\textbf{Lecturer.} A 25 mm disc coated with thick, exposed DNQ resist spins immersed in a large bath of dilute KOH, with hydroxide concentration $c_0=$ 20 mol/m$^3$. Two steady thinning rates, made up for this exercise and rounded as data are, read $R_1=$ 227 nm/s at 250 rpm and $R_2=$ 398 nm/s at 1000 rpm. Their errors are independent, with standard deviation $\sigma=$ 2 nm/s. Find the hydroxide diffusivity $D$, the first-order surface rate constant $k$, and the ceiling on the rate at 1000 rpm. Take an assumed kinematic viscosity $\nu=$ 1 mm$^2$/s and an assumed hydroxide uptake $s=$ 5000 mol per m$^3$ of resist removed.

\textbf{Student.} The rim moves faster, so it should dissolve faster. How can one rate describe the disc?

\textbf{Lecturer.} My premises are laminar flow, high Schmidt number, constant $D$, no ionic migration, no edge effects and no influence of the receding surface on the flow. K\'arm\'an's solution then gives, near the disc,
\begin{equation}
v_z=-a\,\omega^{3/2}\nu^{-1/2}z^2,
\end{equation}
with $a=$ 0.51023 and $\omega$ in rad/s. No radius appears, so with uniform surface and bulk conditions $c$ depends on $z$ alone, and $v_zc'=Dc''$. Hence $c'\propto e^{-\beta z^3}$ with $\beta=a\omega^{3/2}/(3D\nu^{1/2})$. Since $\int_0^\infty e^{-\beta z^3}dz=\Gamma(4/3)\beta^{-1/3}$, the flux to the surface is $k_L(c_0-c_s)$, where $c_s$ is the surface concentration and
\begin{equation}
k_L=\Lambda D^{2/3}\nu^{-1/6}\omega^{1/2},\qquad
\Lambda=\frac{(a/3)^{1/3}}{\Gamma(4/3)}.
\end{equation}
Numerically, $\Lambda=$ 0.62.

\textbf{Student.} The ceiling needs $c_s=0$. Who says the surface is depleted?

\textbf{Lecturer.} Nobody; we infer how far it is. Balancing $sR=kc_s=k_L(c_0-c_s)$ and eliminating $c_s$ gives
\begin{equation}
\frac1R=\frac{s}{c_0k}+\frac1{R_{\max}},\qquad
R_{\max}=\frac{k_Lc_0}{s}.
\end{equation}
Quadrupling the speed doubles $R_{\max}$. Writing $R_{\max}$ for its value at 1000 rpm, we get
\begin{equation}
\frac1{R_{\max}}=\frac1{R_1}-\frac1{R_2},\qquad
A\equiv\frac{s}{c_0k}=\frac2{R_2}-\frac1{R_1}.
\end{equation}
So $R_{\max}=$ 528 nm/s, and the measured $R_2$ is 75\% of it. Then
\begin{equation}
D=\left(\frac{sR_{\max}\nu^{1/6}}{\Lambda c_0\omega_2^{1/2}}\right)^{3/2},\qquad
k=\frac{s}{c_0A},
\end{equation}
where $\omega_2$ belongs to 1000 rpm. These give $D=$ 3.00 $\mu$m$^2$/ms and $k=$ 0.403 mm/s.

How closely does the rate follow its ceiling as the disc speeds up? The plot shows $R$ and the ceiling $k_Lc_0/s$ against disc speed, with the inferred $D$ and $k$ and with $c_0=$ 20 mol/m$^3$, $s=$ 5000 mol/m$^3$ and $\nu=$ 1 mm$^2$/s held fixed. Both curves rise, but the rate falls further behind the ceiling at higher speed, where transport is faster and the surface reaction holds the rate back more.

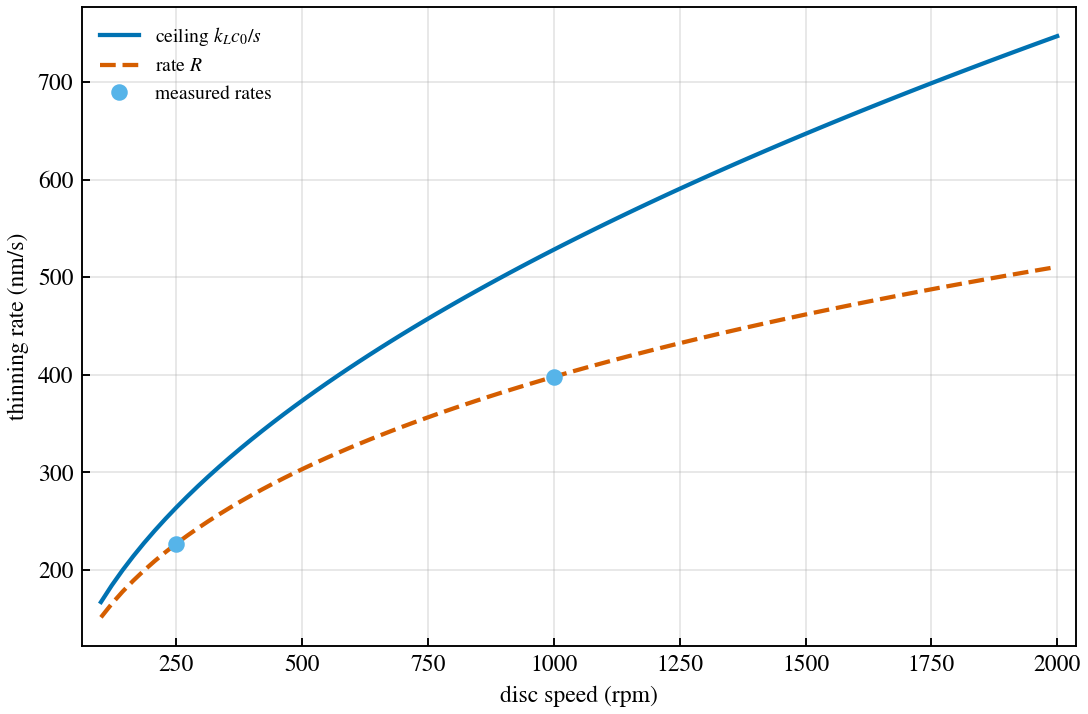

\textbf{Student.} You subtracted reciprocals. Doesn't that inflate the errors?

\textbf{Lecturer.} Differentiate and see:
\begin{equation}
\frac{dR_{\max}}{R_{\max}}=R_{\max}\left(\frac{dR_1}{R_1^2}-\frac{dR_2}{R_2^2}\right),\qquad
\frac{dk}{k}=\frac1A\left(\frac{2\,dR_2}{R_2^2}-\frac{dR_1}{R_1^2}\right).
\end{equation}
Independent errors add in quadrature. To first order,
\begin{equation}
\frac{\sigma_D}{D}=\frac32\,\sigma R_{\max}\sqrt{R_1^{-4}+R_2^{-4}},\qquad
\frac{\sigma_k}{k}=\frac{\sigma}{A}\sqrt{R_1^{-4}+4R_2^{-4}}.
\end{equation}
The relative errors are 2.2\% for $R_{\max}$, 3.2\% for $D$ and 7.5\% for $k$. The rates themselves carry 0.88\% and 0.50\%, so yes, the errors grow.

\textbf{Student.} And if your assumed $s$ is wrong?

\textbf{Lecturer.} A small fractional error $\epsilon$ in $s$ shifts $D$ by $3\epsilon/2$ and $k$ by $\epsilon$, as fractions. The inferred $R_{\max}$ stays put, because it came from the two rates and the square-root law.

\textbf{Student.} Two data, two parameters: the fit leaves no residual to test the model.

\textbf{Lecturer.} Correct. A third speed would supply a test: $1/R$ must fall on the same straight line against $\omega^{-1/2}$.